# Constant diffusivity in the flux across a segregating interface

Dear colleague,

The series-resistance formula for arsenic crossing from polysilicon into silicon rests on a premise that deserves a closer look: within the half cell next to the interface, the silicon diffusivity is taken as constant. If the diffusivity rises with concentration, the formula gives too small a flux into the silicon. Below I derive the first correction and evaluate it for a model of your interface.

**Where the premise enters**

Side 1 is polysilicon and side 2 is silicon. The cell widths are $h_1$ and $h_2$, the concentrations at the cell centres are $C_1$ and $C_2$, and those at the interface are $C_{1i}$ and $C_{2i}$. The flux $J$ counts as positive from polysilicon into silicon. Transfer across the interface obeys

$$J = k\,(C_{1i} - m\,C_{2i}),$$

so $m$ is the ratio $C_{1i}/C_{2i}$ at zero flux. I keep two premises throughout: $J$ is uniform between the two cell centres, and the polysilicon diffusivity $D_1$ is constant. Fick's law in the polysilicon half cell then gives

$$C_{1i} = C_1 - J R_1, \qquad R_1 = \frac{h_1}{2D_1}.$$

In the silicon half cell, integrating Fick's law from the interface to the centre gives

$$\frac{J h_2}{2} = \int_{C_2}^{C_{2i}} D_2(C)\,dC .$$

This is where the premise enters. If $D_2(C)$ is replaced by its value at the cell centre, $D_2 \equiv D_2(C_2)$, the integral becomes $D_2\,(C_{2i}-C_2)$. Hence $C_{2i} = C_2 + J R_2$ with $R_2 = h_2/(2D_2)$. Inserting both interface values into the transfer law gives the familiar result, which I call $J_0$:

$$J_0 = \frac{C_1 - m C_2}{R}, \qquad R = R_1 + \frac1k + m R_2 .$$

For $k\to\infty$ the term $1/k$ drops out and the interface is in segregation equilibrium.

**The first correction**

Now let the diffusivity vary linearly across the half cell:

$$D_2(C) = D_2\,[1 + \gamma\,(C - C_2)], \qquad \gamma = \frac{1}{D_2}\frac{dD_2}{dC}\bigg|_{C_2}.$$

With $\Delta = C_{2i} - C_2$, the integral gives

$$J R_2 = \Delta + \tfrac12\gamma\Delta^2 .$$

The transfer law and the polysilicon half cell supply the second relation,

$$J\left(R_1 + \frac1k\right) + m\Delta = C_1 - m C_2 = J_0 R .$$

Two abbreviations help. The first is $\delta = J_0R_2$, the concentration rise from the silicon cell centre to the interface according to the constant-diffusivity formula. The second is $f = mR_2/R$, the silicon share of the total resistance. Eliminating $J$ gives

$$\Delta + \tfrac12(1-f)\gamma\Delta^2 = \delta .$$

To first order in $\gamma\delta$, this means $\Delta = \delta - \tfrac12(1-f)\gamma\delta^2$. Putting it into the expression for $JR_2$ leaves

$$J = J_0\,(1+\varepsilon), \qquad \varepsilon \simeq \varepsilon_1 = \tfrac12 f\gamma\delta .$$

For $\gamma>0$ and flux into the silicon, $\varepsilon_1$ is positive. For flux out of the silicon, $\delta$ is negative and the correction reduces the magnitude of the flux.

For inflow with $\gamma>0$, the quadratic has one positive root. Writing $q=\gamma\delta$ and $z=\Delta/\delta$, one finds

$$z = \frac{2}{1+\sqrt{1+2(1-f)q}}, \qquad \varepsilon = \tfrac12 f q z^2 .$$

For $0<f<1$ we have $z<1$, so the first-order term is an upper bound on the full correction of this linear-diffusivity model. The next term in the expansion is $-\tfrac12 f(1-f)q^2$.

**Fast transfer does not remove it**

In the limit $k\to\infty$ the first correction becomes

$$\varepsilon_1 = \frac{m\gamma R_2^2\,(C_1-mC_2)}{2\,(R_1+mR_2)^2}.$$

If both cell widths shrink by the same factor while the two centre concentrations are held fixed, this expression does not change. If instead $J_0$ and $C_2$ are held fixed, $f$ and $\gamma$ stay the same and $\delta=J_0R_2$ shrinks with the width, so halving both cells halves $\varepsilon_1$. A grid test therefore has to state which quantities it holds fixed.

**Size at the polysilicon–silicon interface**

I use a model system with assumed transport parameters, so the numbers below belong to the model. The silicon diffusivity is assumed to follow $D_2(C)=D_i(1+C/C_s)$, for which $\gamma = 1/(C_s+C_2)$.

| Quantity | Value | Status |
|---|---|---|
| $h_1$ | 2 nm | chosen |
| $h_2$ | 2 nm | chosen |
| $C_1$ | 2 × 10²⁰ cm⁻³ | chosen |
| $C_2$ | 10²⁰ cm⁻³ | chosen |
| $D_1$ | 10⁻¹³ cm²/s | assumed |
| $D_i$ | 10⁻¹⁵ cm²/s | assumed |
| $C_s$ | 10¹⁹ cm⁻³ | assumed |
| $m$ | 1.5 | assumed |
| $k$ | 10⁻⁵ cm/s | assumed |

At the silicon cell centre, $D_2$ is 1.10 × 10⁻¹⁴ cm²/s. The silicon half cell carries a share $f$ = 0.925 of the resistance, while the interface term $1/k$ carries 0.679 percent. The constant-diffusivity formula gives $J_0$ = 3.39 × 10¹² cm⁻² s⁻¹ and a rise $\delta$ = 3.08 × 10¹⁹ cm⁻³, so that $\gamma\delta$ = 0.280.

The resulting corrections are:

| Change relative to $J_0$ | Percent |
|---|---|
| First-order diffusivity correction, $\varepsilon_1$ | 13.0 |
| Full correction for linear $D_2(C)$, $\varepsilon$ | 12.7 |
| Setting $k\to\infty$ at constant $D_2$ | 0.683 |

In this model, the varying diffusivity changes the flux by more than ten times as much as replacing the finite transfer rate by equilibrium.

The full diffusivity correction $\varepsilon$ levels off as transfer becomes faster, while the change from setting $k\to\infty$ at constant $D_2$ falls towards zero. Both are plotted against $k$, relative to $J_0$ at the same $k$, with the other inputs held at their values in the parameter table. Only for transfer much slower than the model value, marked by the vertical line, does the finite transfer rate matter more than the varying diffusivity.

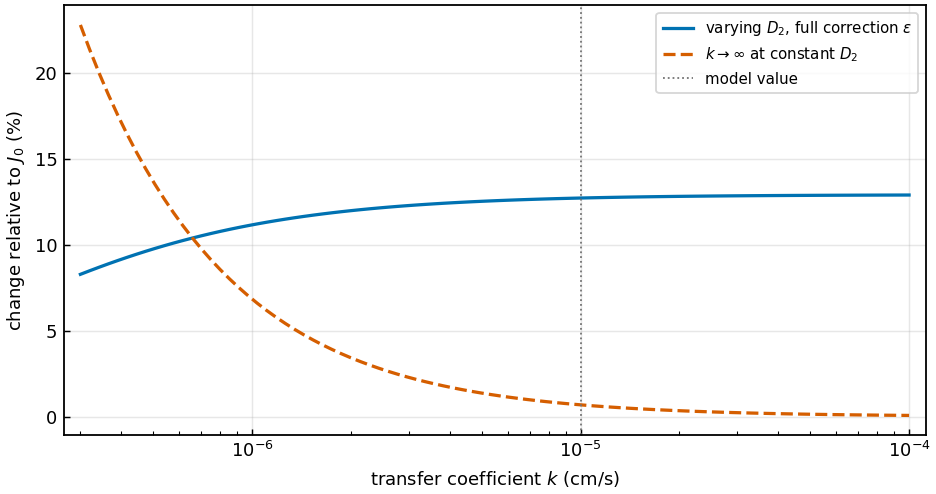

**What this means for a fitted diffusivity**

Suppose you know $J$, $C_1$, $C_2$, $D_1$, $k$ and $m$, and you solve the series formula for the silicon diffusivity. The relations above give

$$D_{\text{fit}} = \frac{J h_2}{2\Delta} = D_2\left(1+\tfrac12\gamma\Delta\right) = D_2\!\left(\frac{C_2+C_{2i}}{2}\right).$$

The fit returns the diffusivity at the mean of the centre and interface concentrations. In the model, this value lies 13.9 percent above the one at the cell centre. Assigning it to $C_2$ would overstate $D_2(C_2)$ by that amount.

The same identity supplies the repair for the solver. Keep the series formula, but evaluate the silicon diffusivity at $(C_2+C_{2i})/2$, with $C_{2i}=C_2+\Delta$ taken from the quadratic. For a diffusivity linear in concentration, and under the two premises kept above, this reproduces the full flux, with finite $k$ as well as in the equilibrium limit.